# The cooling time that grows with the track

**Student:** I have the Xe⁺ problem done. Mixing is energy put to work, so four times the deposited energy gives four times the mixing.

**Lecturer:** Let's fix the model first, then go through your lines. A platinum–gold type bilayer is hit at normal incidence by 600 keV Xe⁺ with fluence $\Phi$ = 10¹⁶ cm⁻². Each ion leaves a straight hot line through the interface, with heat $F_D$ per unit length. Both layers share one set of parameters, and all the parameters in this table are assumed. The results belong to this model, not to real Pt and Au.

| Assumed quantity | Value |
|---|---|
| $F_D$, Xe⁺ track | 4 keV/nm |
| $F_{\rm ref}$, weaker reference track | 1 keV/nm |
| atomic density $N$ | 63 nm⁻³ |
| cohesive energy $H_c>0$, per atom | 4.8 eV |
| mixing enthalpy $H_{\rm mix}$ at equal composition, per atom | 0.04 eV |
| barrier ratio $s=Q/H_c$ | 0.15 |
| attempt frequency $\nu$ | 10¹³ s⁻¹ |
| thermal conductivity $\kappa$ | 20 W/(m K) |

The heat capacity per volume is the classical $c=3Nk_B$, and $\kappa$ and $\nu$ are constants. The surroundings start at zero temperature. A negative $H_{\rm mix}$ means attraction between unlike atoms.

By $Dt$ I mean the interdiffusion coefficient integrated over time and averaged over the film area. An initially sharp interface then acquires the depth variance $\sigma^2=2Dt$.

## The wrong attempt

**Lecturer:** Read me your solution. I'm marking it **wrong** now, so that nobody copies it.

**Student:** Under protest. I choose a working temperature $T_*$ = 4000 K, an assumed value.

> **Wrong attempt**
>
> **W1.** The heat $F_D$ brings a cross-section $S=F_D/(3Nk_BT_*)$ to $T_*$.
>
> **W2.** The spike stays hot for a time $\tau_*$ that is the same for every track.
>
> **W3.** With $\tilde D$ the interdiffusion coefficient, $Dt/\Phi=\tilde D(T_*)\,S\,\tau_*$, which is proportional to $F_D$.
>
> **W4.** The model's value for the reference track is 0.0230 nm⁴. Linear scaling gives 0.0918 nm⁴ for Xe⁺, hence $\sigma$ = 4.29 nm.

**Student:** The reference value is the one you gave me. I used nothing else.

**Lecturer:** The reference value is sound, and we'll derive the formula behind it. The scaling is the trouble.

## The symptom

**Lecturer:** Heat released on a line spreads according to

$$
T(r,t)=\frac{F_D}{4\pi\kappa t}\exp\!\left(-\frac{c r^2}{4\kappa t}\right).
$$

This solves the radial heat equation, and $\int_0^\infty cT\,2\pi r\,dr=F_D$ at every $t>0$. When does the axis cool through your $T_*$?

**Student:** Set $r=0$ and solve for the time:

$$
t_*=\frac{F_D}{4\pi\kappa T_*}.
$$

That is 0.159 ps for the reference track and 0.637 ps for Xe⁺. They differ.

**Lecturer:** They differ by the factor $F_D/F_{\rm ref}$ = 4. Your W2 gave both tracks the same time.

**Student:** But cooling is set by the thermal diffusivity, and that is a material constant. Why should the ion have a say?

**Lecturer:** The diffusivity $\kappa/c$ has the dimension of area per time. To get a time from it you need an area, and your own W1 supplies one: $S$, proportional to $F_D$. Dividing $S$ by $\kappa/c$ gives a time proportional to $F_D$.

## The faulty line

**Student:** So W2 is the faulty line, and W1 survives?

**Lecturer:** Yes. W1 is a heat balance. With W2 the mixing comes out linear in $F_D$, as it would in a picture that doesn't apply here. Suppose each relocation used up a fixed energy and moved an atom by a fixed mean-square distance. The number of relocations, and with it the mixing, would then be linear in $F_D$. That is the ballistic premise.

**Student:** Energy conservation still holds in a spike. Twice the energy can't pay for four times the jumps.

**Lecturer:** In this model jumps aren't paid for. The heat equation contains no sink: an atom borrows the barrier energy from its surroundings and returns it after crossing. The same heat can therefore assist further jumps until it has spread out.

There is also a way to see the power without any integral. Multiply $F_D$ by $\lambda$, and look at radius $\sqrt\lambda\,r$ and time $\lambda t$. The temperature formula returns the old value:

$$
T(\sqrt\lambda\,r,\lambda t;\lambda F_D)=T(r,t;F_D).
$$

Each temperature now occupies $\lambda$ times the area for $\lambda$ times as long. An integral of any function of temperature over area and time, if it converges, grows as $\lambda^2$.

**Student:** Then two tracks give four times the mixing of one?

**Lecturer:** No. Two separate tracks, each with $F_D$, give twice the mixing, because their contributions add. One track with $2F_D$ gives four times. The law is linear in fluence and quadratic in the energy per length of each track.

## The mended derivation

**Student:** Scaling gives me the power. I want the prefactor and the chemical term too.

**Lecturer:** Start with the jumps. Take isotropic jumps of length $N^{-1/3}$ at the rate $\nu e^{-Q/k_BT}$, with $Q=sH_c$. Without chemical bias, the diffusion coefficient is

$$
D_0=\frac{\nu N^{-2/3}}{6}\,e^{-Q/k_BT}.
$$

For the bias, use a regular solution with composition $x$. Its free energy of mixing per atom is

$$
g=\Omega x(1-x)+k_BT\,[x\ln x+(1-x)\ln(1-x)].
$$

With equal tracer diffusivities for both species, Darken's relation multiplies $D_0$ by

$$
\frac{x(1-x)}{k_BT}\frac{\partial^2 g}{\partial x^2}
=1-\frac{2\Omega x(1-x)}{k_BT}.
$$

We evaluate this at $x=1/2$, where $\Omega x(1-x)=H_{\rm mix}$, and hold it fixed across the profile. The bias is taken as small: we keep its first-order term and leave the barrier $Q$ unchanged. Thus

$$
\tilde D=D_0\left(1-\frac{2H_{\rm mix}}{k_BT}\right).
$$

**Student:** And how do many small hot cylinders become one $Dt$ for the film?

**Lecturer:** During a spike, a column of film at distance $r$ from the axis gains the depth variance $2\int\tilde D\,dt$. Sideways jumps exchange atoms between columns without changing their depth, so they drop out of the area average. With $\Phi$ separate spikes per unit area,

$$
\frac{Dt}{\Phi}=\int_0^\infty 2\pi r\,dr\int_0^\infty \tilde D\,dt .
$$

**Student:** That integral has an exponential inside an exponential.

**Lecturer:** A change of variable removes the difficulty. Define

$$
u=\frac{cr^2}{4\kappa t},\qquad b=\frac{4\pi\kappa Q}{k_BF_D}.
$$

Then $Q/k_BT=bt\,e^u$, and at fixed time $2\pi r\,dr=(4\pi\kappa t/c)\,du$. The unbiased part needs

$$
J_0=\frac{4\pi\kappa}{c}\int_0^\infty du\int_0^\infty t\,e^{-bte^u}dt
=\frac{4\pi\kappa}{cb^2}\int_0^\infty e^{-2u}du
=\frac{k_B^2F_D^2}{8\pi\kappa cQ^2}.
$$

One factor $t$ comes from the growing area. The integration over time then supplies the second power of $1/b$, and so the second power of $F_D$.

**Student:** Now the chemical part. A stronger track is hotter, so it should feel less bias. Your bracket ought to depend on $F_D$.

**Lecturer:** Test that with the integral. The chemical part carries an extra factor $Q/k_BT=bte^u$:

$$
J_1=\frac{4\pi\kappa}{c}\int_0^\infty du\int_0^\infty t\,(bte^u)\,e^{-bte^u}dt=2J_0 .
$$

The jump-weighted mean of $Q/k_BT$ is therefore 2, whatever $F_D$ is. A stronger track goes through the same temperatures, on a larger area and for longer.

**Student:** Then the bracket is $1-2(H_{\rm mix}/Q)\times2$, or $1-4H_{\rm mix}/Q$.

**Lecturer:** Right. Insert $c=3Nk_B$ and $Q=sH_c$:

$$
\boxed{\frac{Dt}{\Phi}=\frac{K_1F_D^2}{N^{5/3}H_c^2}
\left[1-K_2\frac{H_{\rm mix}}{H_c}\right]}
$$

$$
K_1=\frac{k_B\nu}{144\pi\kappa s^2},\qquad K_2=\frac4s .
$$

The power of $N$ has two sources: the squared jump length gives $N^{-2/3}$, and the heat capacity gives $N^{-1}$. Here $K_1$ is a length, 0.678 pm, and $K_2$ is the pure number 26.7.

**Student:** And the minus sign? An attractive pair should mix faster.

**Lecturer:** It does. Attraction means $H_{\rm mix}<0$, which raises the bracket above 1. Our assumed $H_{\rm mix}$ is positive, so the bracket is 0.778.

## The size of the error

**Student:** Let me redo W4. The reference track and the Xe⁺ track share $K_1$, $N$, $H_c$ and the bracket, so

$$
\left(\frac{Dt}{\Phi}\right)_{\rm Xe}
=\left(\frac{Dt}{\Phi}\right)_{\rm ref}
\left(\frac{F_D}{F_{\rm ref}}\right)^2 .
$$

**Lecturer:** Put the two answers side by side.

| Xe⁺ track in the model bilayer | Wrong, linear | Mended, quadratic |
|---|---|---|
| $Dt/\Phi$ (nm⁴) | 0.0918 | 0.367 |
| $Dt$ (nm²) | 9.18 | 36.7 |
| $\sigma=\sqrt{2Dt}$ (nm) | 4.29 | 8.57 |

**Student:** My $Dt$ is too small by a factor of 4. But the interface width is off by a factor of 2, which sounds less bad.

**Lecturer:** The width contains the square root of $Dt$, so it hides part of the error. If you wanted to reach a prescribed $\sigma$, you'd need the fluence, and your linear law would ask for 4 times the fluence that the model requires.

**Student:** And if I had calibrated on a stronger track than Xe⁺?

**Lecturer:** The ratio of your answer to the mended one is $F_{\rm ref}/F_D$. With $F_{\rm ref}>F_D$ it exceeds 1, and you would overestimate the mixing. The two laws agree at $F_D=F_{\rm ref}$, because that is where you matched them.

Matching the two laws at $F_{\rm ref}$ = 1 keV/nm makes their curves cross there when $Dt/\Phi$ is plotted against $F_D$ on logarithmic axes, with the other assumed parameters held fixed. To the left of the crossing your linear law lies above the quadratic one, and to the right it lies below. At the Xe⁺ track, 4 keV/nm, the gap has grown to a factor of 4.

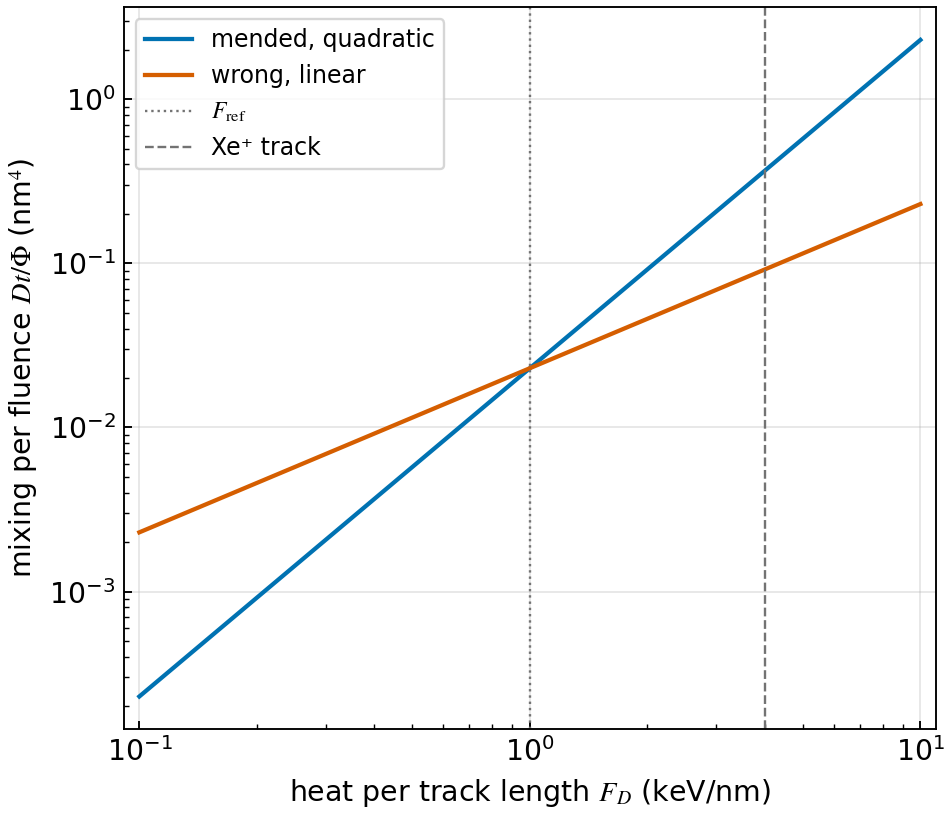

**Student:** So one calibration point could never have exposed W2.

**Lecturer:** A single point fixes a prefactor and leaves the exponent open. The cooling time exposed it: the hot area grows as $F_D$, its lifetime grows as $F_D$, and the mixing takes their product.